## Problem: a copper residue disc under a 10 keV beam

I centre a 10 keV beam on a thin copper disc, 50 nm in diameter, on silicon. How does its copper Auger signal compare with that of an extended copper film of the same thickness on silicon?

My model has these premises:

- Primary excitation at the surface is Gaussian, with an assumed standard deviation per axis $s$ = 10 nm.
- Backscattered excitation is a concentric Gaussian with an assumed standard deviation per axis $b$ = 400 nm, beam width included.
- The backscattering factor $r$ is total excitation divided by primary excitation in the extended film. I assume $r$ = 1.5.
- Disc and film leave these distributions unchanged and yield the same detected signal per unit of excitation.

The beam energy enters through $b$ and $r$.

**Find** (a) the disc's fraction $f$ of the film signal, (b) the origin of the missing signal, and (c) the disc diameter that gives 95 % of the film signal.

## Solution

**Formula.** I normalise the primary excitation to one. The backscattered part then carries weight $r-1$, and the excitation per unit area at distance $\rho$ from the beam axis is

$$J(\rho)=\frac{1}{2\pi s^2}e^{-\rho^2/2s^2}+\frac{r-1}{2\pi b^2}e^{-\rho^2/2b^2}.$$

$J$ has the unit nm⁻², so its area integral is a pure number. For a disc of radius $a$, each Gaussian needs

$$\int_0^a\frac{\rho}{s^2}e^{-\rho^2/2s^2}\,d\rho=1-e^{-a^2/2s^2},$$

with $b$ in place of $s$ for the second. Letting $a\to\infty$ gives the film total $1+(r-1)=r$. Hence

$$f(a)=\frac{1-e^{-a^2/2s^2}+(r-1)\left(1-e^{-a^2/2b^2}\right)}{r}.$$

**(a) Disc signal.** The radius is half the diameter, $a$ = 25 nm. The exponents are

- $a^2/2s^2$ = (25 nm)² / [2 (10 nm)²] = 3.12
- $a^2/2b^2$ = (25 nm)² / [2 (400 nm)²] = 0.00195

The disc therefore intercepts 95.6 % of the primary excitation and 0.195 % of the backscattered excitation. Weighting these by 1 and $r-1$ and dividing by $r$ gives

**$f$ = 63.8 %.**

**(b) Missing signal.** Subtracting from one splits the loss into two terms:

$$1-f=\frac{e^{-a^2/2s^2}}{r}+\frac{(r-1)e^{-a^2/2b^2}}{r}.$$

The primary tail outside the disc costs 2.93 % of the film signal; the backscattering halo costs 33.3 %. The halo is the larger loss.

Sharpening the beam removes the first term alone. For $s\to0$ at fixed $b$ and $r$, $f$ rises to 66.7 %.

**(c) Diameter for 95 %.** Write $g$ for the target fraction and $a_g$ for the radius that reaches it. I drop the primary tail, to be checked below, and set the halo loss equal to $1-g$:

$$a_g=b\sqrt{2\ln\frac{r-1}{r(1-g)}}.$$

The logarithm is positive here because $r-1>r(1-g)$. With $b$ = 400 nm, this gives $a_g$ = 779 nm, so the diameter is

**$2a_g$ = 1560 nm.**

Putting $a_g$ back into the full formula, primary tail included, returns 95.0000 %, which confirms the step. In this model the halo width $b$ sets the diameter needed for a film-like signal.

The primary part of the signal saturates at a much smaller disc diameter than the backscattered part, as the plot of both and their sum $f$ shows for $s$ = 10 nm, $b$ = 400 nm and $r$ = 1.5. Between the two rises, $f$ lingers near 66.7 %; the disc in (a) lies just before this plateau, while the diameter $2a_g$ lies on the second rise, close to the full film signal.

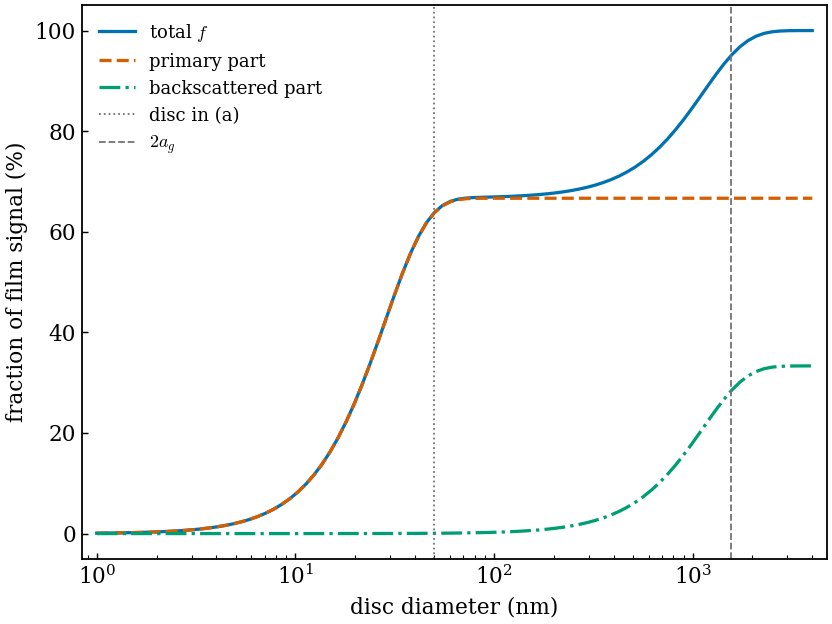

